# Channel strain between two embedded stressors: response to composition and geometry

**Question.** Two SiGe stressors of Ge fraction 0.5 and depth $d$ = 30 nm flank a Si channel of length $2a$ = 100 nm. How does the surface strain at the channel centre respond to each change in the table below? Reason first, then calculate.

## Model

- Linear isotropic half-space $z>0$ with a free surface; shear modulus $\mu$ and Poisson's ratio $\nu$ are uniform.
- Coherent stressors fill $a<|x|<b$, $0<z<d$, and are infinite along $y$: plane strain.
- The misfit $f>0$ is the stressors' stress-free linear expansion relative to Si. Tension is positive.
- Assumed: stressor length $L=b-a$ = 200 nm, and $f$ equal to 0.04 times the Ge fraction.
- Assumed throughout: the cube-axis ratio of Si, $\nu=C_{12}/(C_{11}+C_{12})$ = 0.279, from $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018).

The numerical results belong to this model.

## Derivation

**Infinite medium.** The displacement $\nabla\phi$ satisfies equilibrium if $\nabla^2\phi=K=f(1+\nu)/(1-\nu)$ inside the stressors and $\nabla^2\phi=0$ outside. With the Green function $(\ln r)/2\pi$, an element $dA$ at $(x,z)$ contributes at the origin

$$d\varepsilon_{xx}=\frac{K}{2\pi}\,\frac{z^2-x^2}{(x^2+z^2)^2}\,dA .$$

Elements with $z<|x|$ compress the centre; those with $z>|x|$ stretch it. One rectangle gives $-KG/2\pi$, where

$$G=\int_a^b\frac{d}{x^2+d^2}\,dx=\arctan\frac da-\arctan\frac db .$$

**Images.** Mirror both stressors in $z=0$, removing the shear stress on that plane. The four rectangles give $\varepsilon_{xx}=e=-2KG/\pi$. The channel has no dilatation, so $\sigma_{zz}=-2\mu e$ at the origin.

**Free surface.** Cancel $\sigma_{zz}$ with a normal load. By Flamant's solution, such a load produces $\Delta\sigma_{xx}=\Delta\sigma_{zz}$ at the surface, here $2\mu e$. Hooke's law, $2\mu\,\Delta\varepsilon_{xx}=(1-\nu)\Delta\sigma_{xx}-\nu\,\Delta\sigma_{zz}$, adds $(1-2\nu)e$. The total is $2(1-\nu)e$:

$$\boxed{\varepsilon=-\frac{4(1+\nu)f}{\pi}\left[\arctan\frac da-\arctan\frac db\right]}$$

The starting configuration has $\varepsilon_0$ = −1.37 %.

## Reasoning

The tangent subtraction formula gives

$$\tan G=\frac{dL}{ab+d^2}=\frac{L}{d+ab/d}.$$

Suppose a geometric change multiplies $\tan G$ by $q$. Since the arctangent is concave for positive arguments and vanishes at zero, $\varepsilon/\varepsilon_0$ lies between 1 and $q$.

1. **Ge fraction halved.** The strain is linear in $f$: compression halves.
2. **Channel halved, $L$ fixed.** Both $a$ and $b$ shrink, so $q>1$: more compression.
3. **Stressor length doubled.** The added material has $z<|x|$, so compression grows. Even $L\to\infty$ gives a factor of just $\arctan(d/a)/G$ = 1.28.
4. **Depth doubled.** $G$ peaks at $d=\sqrt{ab}$ = 112 nm. The new depth lies below this, so compression grows, but $q<2$.
5. **Depth raised to 500 nm.** $G$ is unchanged under $d\to ab/d$, so compression returns to its starting value at 417 nm. Beyond that depth it is weaker.
6. **All lengths halved.** $G$ depends on length ratios: no change.

## Calculation

| Change | $q$ | $\varepsilon$ (%) | $\varepsilon/\varepsilon_0$ |
|---|---|---|---|
| 1. Ge fraction halved | geometry fixed | −0.685 | 0.500 |
| 2. Channel halved | 2.05 | −2.42 | 1.77 |
| 3. Stressor length doubled | 1.15 | −1.54 | 1.13 |
| 4. Depth doubled | 1.66 | −2.09 | 1.52 |
| 5. Depth 500 nm | 0.851 | −1.19 | 0.865 |
| 6. All lengths halved | 1 | −1.37 | 1 |

Each geometric ratio respects its predicted bounds. Of these changes, halving the channel gains the most compression, followed by doubling the depth.

Why does a deeper stressor first add compression and then lose it? The plot shows $\varepsilon$ against $d$ at Ge fraction 0.5: for $2a$ = 100 nm and $L$ = 200 nm, compression peaks at $\sqrt{ab}$ = 112 nm and returns to its starting value at 417 nm, because added material with $z>|x|$ stretches the centre. Halving the channel moves the peak to a smaller depth and doubling $L$ moves it to a larger one, and both make it stronger.

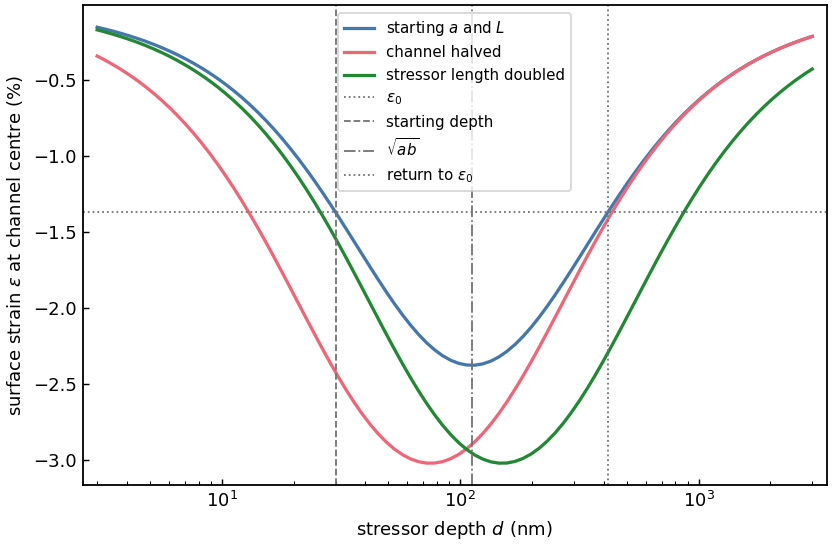

